Geometric Lorentz factor in precession electron diffraction: solution key

Problem

A parallel electron beam of wavelength λ is tilted by the precession angle φ from a zone axis of a crystal plate and is carried round that axis at a constant rate.

(a) Find the excitation error and the kinematic intensity of a zero-layer reflection g at each azimuth θ of the beam.
(b) Derive the intensity averaged over a turn by following the reflection through the Ewald sphere.
(c) Derive it again, by a different method, from the interference of waves scattered at different depths.
(d) State what each route assumes.
(e) Find the precession angle at which the zero and first Laue zones begin to overlap, and evaluate the results for a model oxide with a large cell.

Result to be established

Let R₀ = (sin φ)/λ. A zero-layer reflection crosses the Bragg condition twice per turn when g < 2R₀ and does not reach it when g > 2R₀. For g < 2R₀, and when both ends of the sweep lie many rocking widths from the Bragg condition, the mean diffracted fraction of the beam is

Ī = [λ²|F|²t/(πV² cos φ)] L,  with  L = 1/[g sin φ √(1 − (g/2R₀)²)].  (1)

Here F is the structure factor of the reflection, V the volume of the cell to which F refers, t the thickness of the plate, and L the geometric Lorentz factor.

(a) Conventions, excitation error and intensity at one azimuth

Wave vectors carry no factor 2π: a plane wave is exp(2πi k·r), its wave number is K = 1/λ, and g = 1/d for lattice planes of spacing d. The structure factor has the dimension of length and includes the relativistic mass factor of the electron. Four premises define the model.

P1. The crystal is a perfect, laterally unbounded plate whose normal is the zone axis. The incident beam is a monochromatic plane wave, with 0 < φ < π/2.

P2. Scattering is elastic and single. The incident wave keeps unit amplitude, and absorption and refraction by the mean potential are left out.

P3. The amplitude of a diffracted wave varies slowly with depth, so that its second derivative is dropped.

P4. The azimuth covers complete turns at a constant rate, and intensities recorded at different azimuths add.

Take z along the zone axis, pointing downstream, and take the first coordinate axis along the zero-layer vector g. The incident wave vector is

k = K(sin φ cos θ, sin φ sin θ, cos φ).

Define the excitation error by s = λ(K² − |k + g|²)/2. It is positive when the reciprocal-lattice point lies inside the Ewald sphere and zero at the Bragg condition. Since |k + g|² = K² + 2(g/λ) sin φ cos θ + g²,

s(θ) = −α − β cos θ,  with  α = λg²/2  and  β = g sin φ.  (2)

The offset α comes from the curvature of the sphere, and β is the amplitude of the sweep. Their ratio is

α/β = λg/(2 sin φ) = g/(2R₀).  (3)

Inside the plate the wave obeys ∇²ψ + 4π²[K² + U(r)]ψ = 0, where the scaled potential U has the Fourier coefficients F/(πV). Write the diffracted wave as χ(z) exp[2πi(k + g)·r]. Under P2 its source is the incident wave, and under P3 the terms with this wave vector give

4πiK cos φ dχ/dz + 8π²Ks χ + 4πF/V = 0.

Introduce the path length u = z/cos φ, which runs from 0 to τ = t/cos φ. Then

dχ/du = 2πis χ + iλF/V,  with χ = 0 at u = 0.

The integrating factor exp(−2πisu) gives the amplitude at the exit face as iλF/V times the integral of exp[2πis(τ − u)] over the path. The wave vectors k and k + g have the same z component, so the diffracted fraction is I = |χ|². Renaming τ − u as u,

I(s) = Q |∫₀^τ exp(2πisu) du|²,  with  Q = (λ|F|/V)².  (4)

By P4 the recorded quantity is

Ī = (1/2π) ∫₀^2π I(s(θ)) dθ.  (5)

The intensity integrated over the azimuth is 2πĪ. Equations (2) to (5) are the common starting point, and neither derivation below uses a result of the other.

(b) First derivation: passage through the Ewald sphere

Step 1. Locate the crossings.

By (2), s rises monotonically from −α − β at θ = 0 to β − α at θ = π, and it retraces these values in the second half of the turn. The lower end is negative. The sweep therefore passes through s = 0 when β > α, which by (3) means g < 2R₀. The two crossings are at θ = ±θ₀, where

cos θ₀ = −g/(2R₀).  (6)

For g = 2R₀ they merge into a point of contact at θ = π, and for g > 2R₀ equation (6) has no solution.

The length R₀ has a geometric meaning. The Ewald sphere is centred at −k, so it cuts the zero layer in a circle of radius K sin φ = R₀ that passes through the origin. During precession this circle rolls round the origin and sweeps a disc of radius 2R₀.

Step 2. Find the share of the turn spent at each excitation error.

On 0 < θ < π the rate of passage is

ds/dθ = β sin θ = √(β² − (s + α)²).

An interval ds inside the sweep is visited twice per turn, each time over an angle ds/(ds/dθ). The fraction of the turn spent in it is w(s) ds, with

w(s) = 1/[π√(β² − (s + α)²)].  (7)

Outside the sweep w = 0. The substitution s + α = −β cos θ shows that the integral of w is 1.

Step 3. Find the rocking curve and its area.

The integral in (4) has the modulus |sin(πsτ)/(πs)|. Hence

I(s) = Qτ D(s),  with  D(s) = sin²(πsτ)/(π²s²τ).  (8)

With y = πsτ, the integral of D over all s becomes 1/π times the integral of sin²y/y² over the real line. The latter equals π. Thus D has unit area, and the rocking curve has the area Qτ. Its first zeros are at s = ±1/τ, and we call 1/τ the rocking width.

Changing the variable in (5) from θ to s gives

Ī = Qτ ∫ D(s) w(s) ds.  (9)

Step 4. Let the rocking curve become narrow.

Suppose β > α and choose a number δ with 0 < δ < β − α. Then w is continuous on the interval |s| ≤ δ. Split the integral in (9) into the parts outside and inside this interval.

Outside, D is at most 1/(π²δ²τ). Because w has unit integral, the outer part is also at most 1/(π²δ²τ), and it vanishes as τ → ∞.

Inside, the integral lies between the least and the greatest value of w on the interval, each multiplied by the area of D within the interval. The area of D outside is at most 2/(π²δτ), as follows by replacing sin² by 1 in (8). The area inside therefore tends to 1.

Let τ → ∞ first and δ → 0 afterwards. The least and greatest values both tend to w(0), so

Ī/(Qτ) → w(0) = 1/[π√(β² − α²)].  (10)

By (2) and (3),

√(β² − α²) = g sin φ √(1 − (g/2R₀)²) = 1/L.

Thus Ī = QτL/π. Inserting Q = λ²|F|²/V² and τ = t/cos φ gives (1). By Step 2, 1/L is the magnitude of ds/dθ at either crossing: the Lorentz factor is the reciprocal of the rate at which the reflection passes through the sphere.

Step 5. Treat the reflections that do not cross.

If α > β, then |s| ≥ α − β throughout the turn. Equation (8) gives

Ī ≤ Q/[π²(α − β)²].  (11)

This bound does not grow with τ. A reflection with g > 2R₀ has no term proportional to the thickness.

(c) Second derivation: interference between depths

This route averages over the azimuth before it integrates over depth. It uses neither the crossing angles nor the rocking curve.

Step 1. Write the intensity as a sum over pairs of depths.

Multiplying the integral in (4) by its complex conjugate gives

I = Q ∫₀^τ ∫₀^τ exp[2πis(u − u′)] du du′.

Put v = u − u′, A = 2πα and B = 2πβ. By (2), the phase factor of a pair is exp(−iAv) exp(−iBv cos θ).

Step 2. Average the phase factor over a turn.

Expand exp(−iBv cos θ) in powers of its argument. The series converges uniformly in θ and may be averaged term by term. Odd powers of cos θ average to zero, and the power 2j averages to (2j)!/(4ʲ j!²). With angle brackets for the average and sums over j = 0, 1, 2, …,

⟨exp(−iBv cos θ)⟩ = Σ (−1)ʲ (Bv)²ʲ/(4ʲ j!²) = J₀(Bv).  (12)

The sum is the power series of the Bessel function J₀.

Step 3. Reduce the double integral.

The averaged integrand depends on the two depths through their separation v. At a given v, the remaining depth variable ranges over a length τ − |v|. Since J₀ is even, the contributions of v and −v combine into a cosine:

Ī = 2Q G(τ),  with  G(τ) = ∫₀^τ (τ − v) f(v) dv  and  f(v) = cos(Av) J₀(Bv).  (13)

Under P1 to P4 this holds at every thickness and for every zero-layer g.

Step 4. Show that G(τ)/τ has a limit.

Differentiating (13) gives G′(τ) = ∫₀^τ f(v) dv, with G(0) = 0. If G′ tends to a limit C₁, then G(τ)/τ, which is the mean of G′ over the range from 0 to τ, tends to the same limit.

For large y, J₀(y) = √(2/(πy)) cos(y − π/4) + O(y^(−3/2)). The product formula for cosines then gives

f(v) = (2πBv)^(−1/2) [cos(ω₋v − π/4) + cos(ω₊v − π/4)] + O(v^(−3/2)),  (14)

where ω₋ = B − A and ω₊ = B + A. For A ≠ B both cosines oscillate, and their common amplitude falls monotonically to zero. Their integrals converge by Dirichlet's test, and the integral of the remainder converges absolutely. Hence C₁ exists.

Step 5. Evaluate the limit.

By Abel's theorem, a convergent integral of f from 0 to ∞ equals the limit, as p → 0 from above, of the Laplace transform

Λ(p) = ∫₀^∞ exp(−pv) f(v) dv.

First transform J₀. For real q > B the series (12) may be integrated term by term, the power v²ʲ giving (2j)!/q²ʲ⁺¹. The result is a binomial series:

∫₀^∞ exp(−qv) J₀(Bv) dv = (1/q) Σ (−1)ʲ [(2j)!/(4ʲ j!²)] (B/q)²ʲ = 1/√(q² + B²).

The left side is analytic for Re q > 0 because |J₀| ≤ 1. The right side, with the principal root, is analytic there too, because q² + B² is neither zero nor a negative real number in that half-plane. By the identity theorem the equality holds throughout the half-plane. Setting q = p − iA and taking the real part,

Λ(p) = Re {1/√((p − iA)² + B²)}.  (15)

As p → 0 the radicand tends to B² − A². For A < B the root is real. For A > B it is purely imaginary, and the real part in (15) vanishes. Therefore

C₁ = 1/[2π√(β² − α²)] for α < β,  and  C₁ = 0 for α > β.  (16)

By (3) the two cases are g < 2R₀ and g > 2R₀. In the first, (13) gives the leading term

Ī = 2QτC₁ = Qτ/[π√(β² − α²)] = QτL/π,

which is (1). In the second there is no term proportional to τ. The limit 2R₀ appears here as the branch point of the root in (15).

Step 6. Find the leading correction for g < 2R₀.

Since G″ = f, the behaviour of G at large τ follows by integrating (14) twice by parts. Each cosine acquires the factor −1/ω², with its own frequency ω. The later terms of the expansion of J₀ oscillate at the same frequencies with higher powers of 1/v, so

G(τ) = C₁τ + C₀ − (2πBτ)^(−1/2) [cos(ω₋τ − π/4)/ω₋² + cos(ω₊τ − π/4)/ω₊²] + O(τ^(−3/2)).

To fix the constant C₀, take the Laplace transform. Because G(0) = G′(0) = 0, the transform of G is Λ(p)/p². The transform of the right side is C₁/p² + C₀/p plus a part that stays bounded as p → 0. Hence C₀ = Λ′(0). From (15), Λ′(0) is the real part of iA/(B² − A²)^(3/2), which is zero.

Measure the sweep in rocking widths by n = βτ, and the distances of its two ends from the Bragg condition by n₋ = (β − α)τ and n₊ = (β + α)τ. Dividing the oscillating term by C₁τ gives Ī = (QτL/π)(1 + ε), where to leading order

ε = −[√(n₋n₊/n)/(4π²)] [cos(2πn₋ − π/4)/n₋² + cos(2πn₊ − π/4)/n₊²].  (17)

Since n₋ ≤ n ≤ n₊ ≤ 2n, the magnitude of this term is at most (1 + √2)/(4π²n₋^(3/2)). The parameter that controls (1) is therefore n₋, the distance of the nearer turning point from the Bragg condition in rocking widths.

Step 7. Evaluate the edge g = 2R₀.

At A = B the frequency ω₋ vanishes, and (14) contains the non-oscillating term (4πBv)^(−1/2). The rest of f has a convergent integral and contributes to G at most in order τ. The integral of (τ − v)/√v from 0 to τ is (4/3)τ^(3/2). With B = 2πβ, the leading term of (13) is

Ī = 2√2 Qτ^(3/2)/(3π√β).  (18)

The intensity at the edge is finite. It grows faster than τ, which is why the coefficient L of the term linear in τ diverges there.

(d) What each route assumes

Both routes rest on P1 to P4 and on equations (2) to (5). Their agreement checks the averaging and the limit, and it takes the single-scattering amplitude (4) as a premise.

Both also take the leading term for large τ at fixed α and β, which by (17) requires n₋ ≫ 1. The peak of the rocking curve (8) is Qτ², so the undepleted incident wave of P2 requires Qτ² ≪ 1. These two requirements can be met together when

√Q ≪ 1/τ ≪ β − α.  (19)

The first route assumes that the intensity depends on the azimuth through s alone, so that a single rocking curve serves for the whole turn. It uses the constant rate of P4 to turn angles into the weights (7). It needs w to be continuous at s = 0, which means that the crossings have nonzero slope and excludes g = 2R₀. From the rocking curve it takes three properties: the curve is non-negative, it has a known area, and after normalisation both its height and its area outside any fixed interval about s = 0 tend to zero. Any other family of curves with these properties gives the same L, with its own area in place of Qτ.

The second route assumes that the amplitude is a linear sum over depth with a source of constant strength, which produces the pair weight τ − |v|. It uses the complete, uniform turn of P4 to produce J₀. It needs A ≠ B for the convergence in Step 4, and it takes the large-argument expansion of J₀, Dirichlet's test, Abel's theorem and the identity theorem as known. It makes no assumption about the existence or the number of crossings. Up to (13) it makes none about the rocking width either, and so it also yields the correction (17) and the edge value (18).

The condition on the sweep can be written in terms of x = g/(2R₀). From (2), β = 2x sin²φ/λ and α = 2x² sin²φ/λ, so

L = λ/[2x√(1 − x²) sin²φ]  and  n₋ = 2x(1 − x) τ sin²φ/λ.  (20)

The margin n₋ tends to zero at both ends of the range 0 < x < 1. Near the origin the whole sweep is short, and near the edge its turning point lies within the rocking curve. The factor L has its minimum, λ/sin²φ, at x = 1/√2.

For φ ≪ 1 in radians, replacing sin φ by φ and cos φ by 1 changes each of them by a relative amount of order φ². The formulas become s = −λg²/2 − gφ cos θ and R₀ = φ/λ, with

Ī ∝ |F|²/[gφ√(1 − (g/2R₀)²)].

The omitted factor λ²t/(πV²) is common to all zero-layer reflections of one pattern. Under P1 to P4 and for n₋ ≫ 1, relative values of |F|² are therefore obtained as Ī/L.

(e) Overlap of the zero and first Laue zones

Let T be the length of the shortest lattice translation along the zone axis. The scalar products of that translation with the reciprocal-lattice vectors are the integers, so the reciprocal layers are spaced by H = 1/T. Put η = λH and assume η ≪ 1 and φ ≪ 1. Radii in the pattern are measured by ρ, the component of the reciprocal-lattice vector normal to the zone axis. A zone is defined as the range of ρ in which the points of its layer cross the sphere.

The first layer lies upstream, on the side of the centre of the sphere, so its points have the form (ρ, 0, −H). The definition of s gives

s = −α₁ − β₁ cos θ,  with  α₁ = λ(ρ² + H²)/2 − H cos φ  and  β₁ = ρ sin φ.

The sphere cuts this layer in a circle whose radius R₁ obeys

R₁² = K² − (K cos φ − H)² = R₀² + 2(H/λ) cos φ − H².

In terms of the two radii, α₁ = λ(ρ² − R₁² + R₀²)/2 and β₁ = λρR₀. A crossing requires β₁² > α₁². Factorising the difference of squares gives

β₁² − α₁² = (λ²/4) [(R₁ + R₀)² − ρ²] [ρ² − (R₁ − R₀)²].

The first zone is thus the ring R₁ − R₀ < ρ < R₁ + R₀. The zero zone is the disc ρ < 2R₀. They stay apart while R₁ > 3R₀, that is, while

8 sin²φ < 2η cos φ − η².

The left side rises with φ and the right side falls, so there is one limiting angle φₘ. At equality, cos φ satisfies 8 cos²φ + 2η cos φ − (8 + η²) = 0. The positive root is

cos φₘ = [√(64 + 9η²) − η]/8.  (21)

To first order in η this reads 1 − φₘ²/2 = 1 − η/8, whence

φₘ ≈ ½√(λH) = ½√(λ/T).  (22)

A longer repeat along the beam lowers the limit. At the limit the zero zone reaches 2R₀ ≈ 1/√(λT), so the smallest plane spacing that it covers without overlap is about √(λT).

The layer at +H, downstream, is cut by the sphere when 1 − cos φ > η. Equation (21) gives 1 − cos φₘ < η/8, so that layer does not contribute at angles up to φₘ.

Numerical example

Take a model gate oxide with a large cell, prepared as a single-crystal plate. Its lattice is assumed to be body-centred cubic with an assumed cell edge a = 1.2 nm, and V = a³. The plate has an assumed thickness t = 50 nm. Every reflection considered is given the same assumed |F| = 1 nm, so that differences in intensity come from the geometry. All the results below belong to this model.

The electrons have the kinetic energy E = 200 keV, and the precession angle is φ = 0.02 rad, or 1.15°. With mₑ the electron rest mass, the relativistic wavelength is

λ = 2πħc/√(E(E + 2mₑc²)) = 2.508 pm.

Then R₀ = 7.97 nm⁻¹, and the zero zone ends at 2R₀ = 15.9 nm⁻¹.

In a body-centred cubic lattice the shortest translations along [001], [110] and [111] have the lengths a, √2 a and √3 a/2. The table gives the limit (21) and the inner radius of the first zone at the chosen φ.

Axis | H (nm⁻¹) | φₘ (degrees) | R₁ − R₀ (nm⁻¹)
[001] | 0.833 | 1.31 | 19.0
[110] | 0.589 | 1.10 | 15.1
[111] | 0.962 | 1.41 | 20.8

Formula (22) reproduces these three limits to within 1 percent. At the chosen angle the zones are separate along [001] and [111], and they overlap along [110]. Along [001], raising the angle to φₘ would extend the zero zone to a plane spacing of 0.0549 nm.

Now keep the chosen φ and the axis [001], and consider the reflections h 0 0. Body centring allows them for even h, and g = h/a. The peak diffracted fraction is Qτ² = 0.00527, below 1 percent, which meets the first requirement in (19). In the next table Ī is calculated from (1), and the last column is the full average (5) divided by that value.

h | g (nm⁻¹) | x | n₋ | L (nm) | Ī | ratio
2 | 1.67 | 0.105 | 1.49 | 30.2 | 0.00101 | 1.011
6 | 5 | 0.314 | 3.43 | 10.5 | 3.53 × 10⁻⁴ | 1.003
10 | 8.33 | 0.523 | 3.98 | 7.04 | 2.36 × 10⁻⁴ | 0.998
14 | 11.7 | 0.732 | 3.13 | 6.29 | 2.11 × 10⁻⁴ | 0.994
18 | 15 | 0.941 | 0.892 | 9.81 | 3.29 × 10⁻⁴ | 1.002

For all five reflections, (1) agrees with the full average to within 2 percent. Although their structure factors are equal, (1) makes the reflection with h = 2 stronger than that with h = 14 by a factor of 4.80. At h = 18 the square root in L raises the intensity by a factor of 2.94 over the value that 1/(g sin φ) alone would give.

The next allowed reflection, h = 20, has x = 1.05 and lies outside the zero zone. It does not cross the sphere, and its mean intensity from (5) is 0.079 times that of the reflection with h = 18.

The mean diffracted fraction Ī is plotted against g for the model plate at t = 50 nm, φ = 0.02 rad and |F| = 1 nm, with points marking the six reflections just considered. Formula (1) follows the full average (5) closely over most of the zero zone, but it diverges at the edge 2R₀ = 15.9 nm⁻¹. The full average stays finite there and falls off quickly beyond the edge, where the term proportional to the thickness is zero.

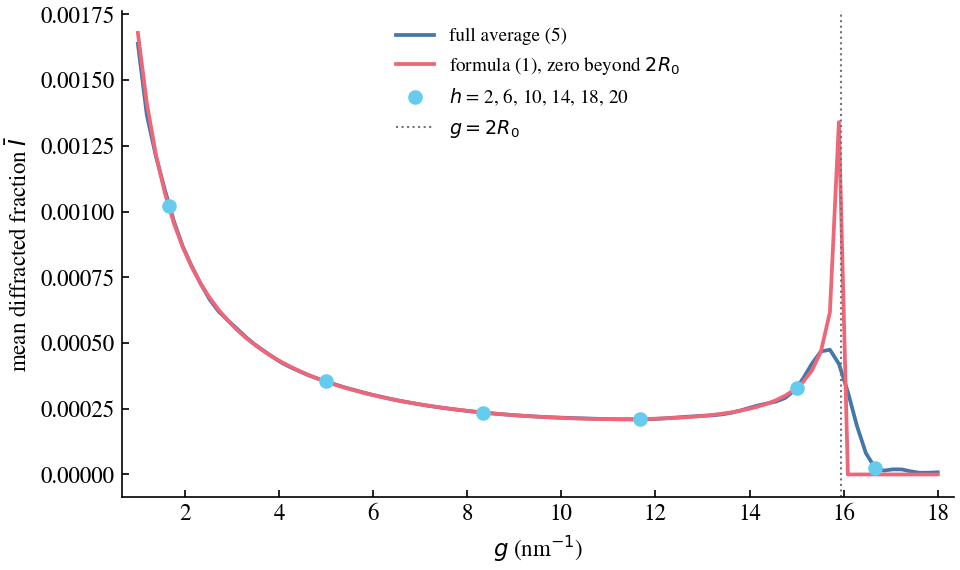

